**Problem.** A wave packet in a harmonic well is propagated by Strang splitting: half a potential kick, a free drift, half a kick. The time step $\tau$ is in units of the inverse oscillator frequency. Each step acts linearly on the mean position and momentum, with eigenvalues $e^{\pm i\Omega\tau}$, where $\Omega$ is the numerical frequency. In the figure, each step size has a horizontal line, and $\Omega\tau$ is found where that line meets the cosine. For $\tau=2.2$, use the figure to estimate how many steps it takes for a growing displacement to increase a thousandfold.

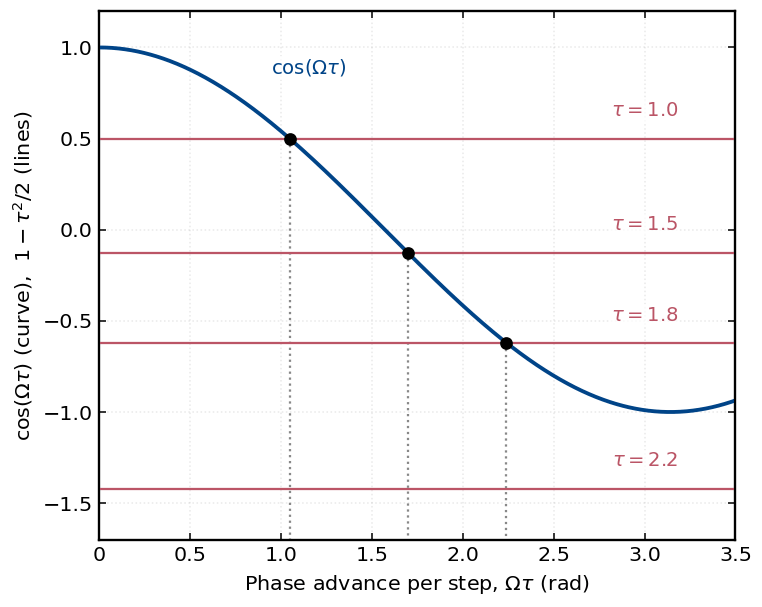

**Solution.** Follow the black dots from $\tau=1.0$ to $1.8$. As the line sinks, the crossing slides right, towards the trough of the curve at $\Omega\tau=\pi$. The line for $\tau=2.2$ has dropped below the trough, so no real phase fits. The solution continues from the trough into the complex plane:

$$\Omega\tau=\pi+i\kappa,\qquad \cos(\pi+i\kappa)=-\cosh\kappa .$$

The growth is therefore set by the gap $g$ between the trough and the line below it: $\cosh\kappa=1+g$. On the left axis the trough sits at $-1.0$ and the line a little above the $-1.5$ tick, at about $-1.4$, so $g\approx0.4$. Then

$$e^{\kappa}=1+g+\sqrt{g(2+g)}\approx2.4,\qquad \kappa\approx0.87,$$

$$n\approx\frac{\ln 1000}{\kappa}\approx\frac{6.9}{0.87}\approx 8 .$$

Eight steps last $8\times2.2=17.6$ time units, less than three true periods of $2\pi$.

**What the two parts of the phase mean.** The real part, $\pi$, reverses the sign at every step, so the growing displacement jumps from one side of the well to the other. The imaginary part sets the growth. The second eigenvalue shrinks by the same factor of 2.4, which preserves phase-space area: the step stretches one direction and squeezes another.

This is how the run can fail while the norm stays exactly 1. A packet centred at rest in the well keeps its mean position at zero, but its width eventually grows by about 2.4 per step. To catch the failure, monitor the width or the energy.